Dear colleague,

A metal line with blocked ends can carry a direct current without opening a void, provided the product of current density and length stays below a limit set by stress. The five problems below derive this limit and apply it to your Cu feed line joined to a W write line.

Conventions. The line runs from x = 0 to x = L, with uniform cross-section and temperature. The current density j is positive along +x, ρ is the resistivity, and e > 0 is the elementary charge. An atom has volume Ω and effective charge ze, where z may have either sign and Zeff = |z|. The stress σ is hydrostatic and positive in tension. The diffusivity D is uniform and positive.

PROBLEM 1. What stress gradient stops the atoms?

An atom feels the electromigration force zeρj. Its chemical potential under stress is μ = μ₀ − Ωσ. Find the atomic flux and the gradient at which it vanishes.

Solution. The total driving force is the electromigration force minus the gradient of μ:

  f = zeρj + Ω ∂σ/∂x.

With C atoms per volume and mobility D/(kT), where k is Boltzmann's constant and T the temperature, the flux is

  J = (CD/kT)(zeρj + Ω ∂σ/∂x).

It vanishes when

  ∂σ/∂x = g, with g = −zeρj/Ω.

For z < 0 and j > 0 the atoms are driven towards x = 0. There they build up compression, so σ rises with x, in agreement with g > 0. Reversing the sign of z or of j exchanges the tensile and the compressed end. The magnitude is |g| = e Zeff ρ|j|/Ω.

PROBLEM 2. What are the stresses at the ends, and how much metal has moved?

The line starts at uniform stress σ₀. Its surroundings are rigid, and arriving atoms build new lattice sites such that the stress stays hydrostatic. Neither end passes atoms. Find the stationary stress and the amount of metal transferred, to first order in stress over bulk modulus.

Solution. Let u = σ − σ₀. If the number of atoms in a fixed volume grows by a small fraction c, the lattice is compressed by that fraction, so u = −Bc with bulk modulus B. For a cubic crystal, equal normal strains ε give the normal stress (C₁₁ + 2C₁₂)ε, while the volume changes by the fraction 3ε. Hence

  B = (C₁₁ + 2C₁₂)/3.

The blocked ends conserve the number of atoms, so the integral of u over the line stays zero. The gradient g from Problem 1 and this condition together fix

  u(x) = g(x − L/2).

The ends therefore sit at σ₀ − gL/2 and σ₀ + gL/2. The end-to-end difference is gL, and half of it adds to the starting stress at the tensile end.

The transferred metal is the excess in the compressed half. Expressed as a length s of line, it is the integral of |u|/B over that half:

  s = |g|L²/(8B).

PROBLEM 3. Can the stress overshoot on the way, or under write pulses of both signs?

The stationary profile protects the line if the end stresses never exceed their stationary values earlier on. Find the end-to-end difference Δ(t) = σ(L,t) − σ(0,t) after the current is switched on at t = 0, then bound it for an arbitrary pulse sequence. The temperature and ρ stay constant throughout.

Solution. Conservation of atoms reads ∂C/∂t = −∂J/∂x. With u = −Bc and CΩ = 1 to leading order, it becomes

  ∂u/∂t = κ ∂²u/∂x², κ = DBΩ/(kT),

and zero flux at the ends means ∂u/∂x = g at x = 0 and x = L. Use ξ = x/L and θ = κt/L². The stationary profile satisfies the end conditions. What must be added to it has zero slope at both ends, and is therefore a sum of cosines cos(nπξ), each decaying as exp(−n²π²θ).

At t = 0 the sum must cancel the profile. The cosine coefficients of ξ − 1/2 are −4/(n²π²) for odd n and zero for even n, so

  u = gL [ξ − 1/2 + Σ (4/(n²π²)) cos(nπξ) exp(−n²π²θ)], n = 1, 3, 5, …

Subtracting the two end values gives

  Δ = gL F(θ), F(θ) = 1 − (8/π²) Σ exp(−n²π²θ)/n².

Since the sum of 1/n² over odd n is π²/8, F starts at 0. Its derivative,

  F′(θ) = 8 Σ exp(−n²π²θ),

is positive, and F tends to 1. The difference thus climbs steadily to gL without overshoot.

Now let the current vary, so that g depends on time. The equation is linear, and a varying current is a succession of small steps. Adding their responses and integrating by parts gives

  Δ(t) = (κ/L) ∫ F′(κ(t − t′)/L²) g(t′) dt′, from t′ = 0 to t.

Let |g(t′)| ≤ G at all times. Because F′ is positive,

  |Δ(t)| ≤ GL F(κt/L²) < GL.

No sequence of pulses, whatever their signs and spacing, can push the difference beyond the stationary value that belongs to the peak current. Each step response is antisymmetric about the middle of the line, so the ends remain at σ₀ ± Δ/2.

PROBLEM 4. When is the line immortal?

Take as failure criterion that a void opens when the tensile stress at a blocked end reaches σc > σ₀. Find the condition on jL, with j now denoting the peak magnitude of the current density.

Solution. The more tensile end is at σ₀ + |Δ|/2. It stays below σc if |Δ| stays below the allowed end-to-end difference

  Δs = 2(σc − σ₀).

The factor 2 arises because the other end takes up half of the difference as compression. By Problem 3, |Δ| stays below e Zeff ρ j L/Ω. The line is therefore safe at all times if

  jL < P, P = ΩΔs/(e Zeff ρ).

This is the Blech immortality limit. For a direct current it is also sharp. If jL > P, the difference tends to a value above Δs and must cross Δs after a finite time. For pulses the condition is sufficient, since Δ may stay well short of its bound.

Neither D nor B appears in P. They set the pace through κ, while P follows from the balance of forces and the stress margin.

PROBLEM 5. What may your joined line carry?

The Cu feed is 200 nm wide, 100 nm thick and 20 µm long. The W write line is 200 nm wide, 5 nm thick and 400 nm long. You want write pulses of 0.3 mA. Does the joined line stay free of voids, and if not, what should be changed?

Model. The joint passes current but neither Cu nor W atoms, and the outer ends are blocked too. Each metal then has its own stress profile, and the premises of Problems 1 to 4 hold in each. The line is at room temperature. The following parameters are assumed, so the limits belong to this model:

  Cu feed: Ω = 0.012 nm³, Zeff = 1, ρ = 3 × 10⁻⁸ Ω m, σc − σ₀ = 50 MPa.
  W line: Ω = 0.016 nm³, Zeff = 0.5, ρ = 2 × 10⁻⁶ Ω m, σc − σ₀ = 1000 MPa.

Solution. The same current I flows through both metals, but its density differs. With cross-section A, each metal has j = I/A, so each demands

  I < A P/L.

The smaller of the two values limits the joined line.

For the feed, P = 2.50 × 10⁵ A/m. Dividing by its length gives a largest current density of 1.25 × 10¹⁰ A/m², which corresponds to a current of 0.250 mA.

For the write line, P = 2.00 × 10⁵ A/m. The largest current density is 4.99 × 10¹¹ A/m², and the current 0.499 mA.

The feed sets the limit, although its current density is the lower one. Seen from the write line, the feed restricts the write current density to 2.50 × 10¹¹ A/m². The wanted 0.3 mA lies above the feed's limit and below that of the write line. The model thus guarantees the W line but not the feed, and a direct current of this size would open a void in the feed.

The remedy is a shorter feed. At fixed current and cross-section, its length must satisfy

  L < A P/I = 16.6 µm.

Suppose you place a blocking barrier so that the feed is 15 µm long between blocked ends. At the peak current, the stationary end-to-end difference is then 90.1 MPa. The tensile end rises by half of this, 45.1 MPa, which is below the assumed margin of 50 MPa. In the write line the corresponding rise is 601 MPa, below its margin of 1000 MPa. By Problem 3 these values bound the end stresses for write pulses of either sign, so both metals meet the immortality condition.

The largest safe current of each metal is plotted against the feed length, for a feed 200 nm wide and 100 nm thick and a write line kept at its length of 400 nm and its given cross-section. The feed's limit falls as 1/L and passes below the wanted 0.3 mA between the shortened and the original length. Only for feeds shorter than 10 µm does the write line set the limit, and shortening the feed further then gains nothing.

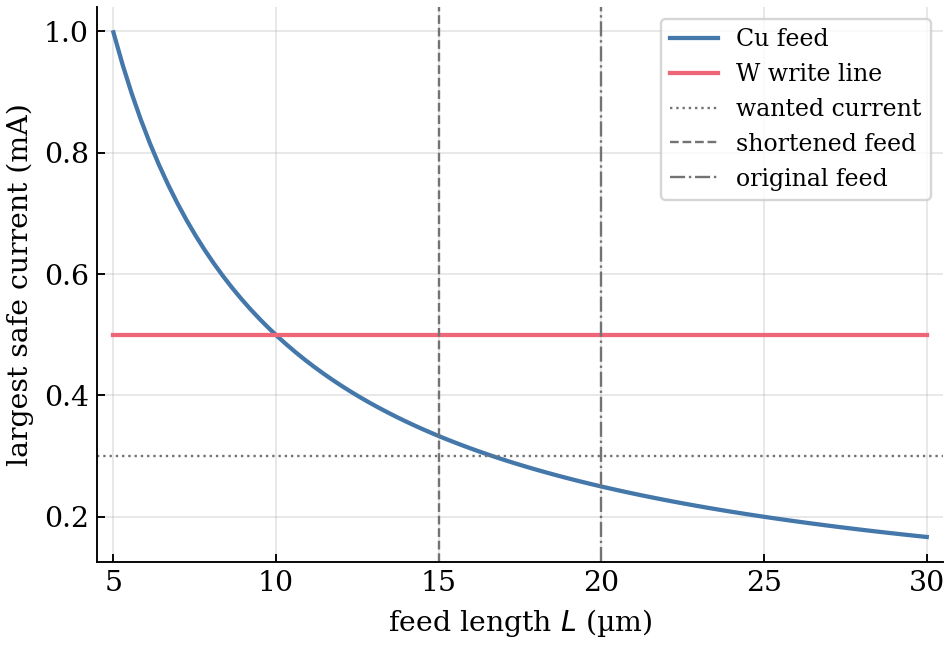

How much copper moves before a direct current of 0.3 mA is balanced in the shortened feed? Give the feed the elastic constants of bulk Cu, C₁₁ = 168.3 GPa and C₁₂ = 121.2 GPa (room temperature, compiled values listed by Blaschke). Then B = 137 GPa, and Problem 2 gives

  s = |g|L²/(8B) = 1.23 nm.

A slug of line of this length, carried from the tensile half to the compressed half, supplies the whole back-stress that halts electromigration in the feed.